# The end of a step and the slope of a line

Today's curves are for ammonia with one N–H bond stretched until the spin-up and spin-down orbitals separate. The coordinate $\eta$ says how far they have separated, with $\eta=0$ meaning that they still coincide. In unrestricted Hartree–Fock (UHF), the spin density at the stretched hydrogen is $0.447\,\eta$ bohr$^{-3}$.

The energies come from a quartic model in $\eta$. Its coefficients were taken from UMP2 calculations (UHF plus second-order correlation) close to the bond length where the separation begins, and I use them unchanged for all three curves. The stiffness $\lambda_b$ says how strongly the Hartree–Fock energy resists a change of $\eta$. The correlation energy rises as $e\eta^2$, so it pulls $\eta$ toward smaller values.

Panel (a) has no magnetic field in it. I start at the UHF solution, let correlation pull, and see where one Newton step ends. Panel (b) has no step in it. I switch on a weak field $\xi$ that acts on the spin at the hydrogen nucleus, let the UHF orbitals readjust, and record the total energy.

What caught my eye is the colour order. Go through the diamonds in (a) from left to right, then through the lines in (b) from steepest fall to steepest rise.

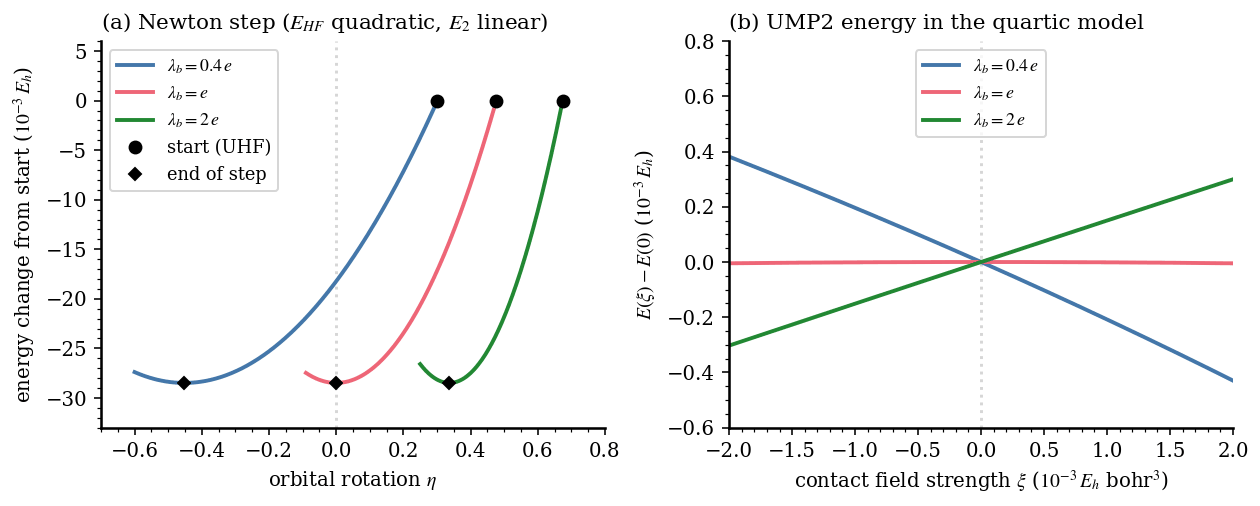

The order is the same, and the diamond on the dotted line belongs to the colour that runs flat. Could the slope in (b) simply be the spin density at the diamond, $0.447\,\eta_{\rm end}$?

**Blue.** The diamond is at about $-0.45$, so the slope should be $0.447\times(-0.45)=-0.20$. In (b) the line goes from $0.38$ at the left edge to $-0.43$ at the right, over a width of 4.0:

$$\frac{-0.43-0.38}{4.0}=-0.20 .$$

The powers of ten on the two axes cancel, which leaves bohr$^{-3}$, the unit of a spin density.

**Green.** I did this one backwards: total rise of the line, divided by 4.0, divided by 0.447. That gives a position on the horizontal axis of (a), and the green diamond is there, as closely as I can read it.

The black circles fail the same test. All three lie at positive $\eta$, so they would make all three lines rise.

Why should a step taken without a field know about the response to one? Write $\eta_0$ for the starting point.

- *The step.* Along a displacement $h$, the energy in (a) is $\lambda_b h^2+2e\eta_0h$. Its minimum is at $h=-e\eta_0/\lambda_b$.
- *The field.* It adds $0.447\,\xi\eta$ to the Hartree–Fock energy, which moves the UHF solution by $-0.447\,\xi/(2\lambda_b)$. The correlation energy has slope $2e\eta_0$ there, so it changes by $-0.447\,\xi\,e\eta_0/\lambda_b$, which is exactly $0.447\,\xi h$.

Add the direct term $0.447\,\xi\eta_0$ and the total is $0.447\,\xi(\eta_0+h)$, the spin density at the diamond times the field. In one case correlation pushes against the Hartree–Fock spring and I read the spin. In the other the field pushes against the same spring and I read the correlation energy. Exchanging the push and the reading leaves the product unchanged.

One more check, on what the diamonds are. With $\lambda_s=-\lambda_b/2$, the full field-free model energy is

$$(e-\lambda_b/2)\,\eta^2+b\,\eta^4,\qquad b>0 .$$

For all three stiffnesses the first coefficient is positive or zero, so the lowest point is always $\eta=0$. Orbitals chosen to minimise the total energy would therefore give three lines that are flat at $\xi=0$. The slopes in (b) follow the end of a single step with the Hartree–Fock stiffness, wherever that step happens to stop.

Zero is also the correct answer for the molecule: a true singlet has no spin density anywhere. The salmon line gets it right only because $\lambda_b=e$ makes the step exactly as long as the distance to $\eta=0$. A softer spring carries it past, and a stiffer one stops it short.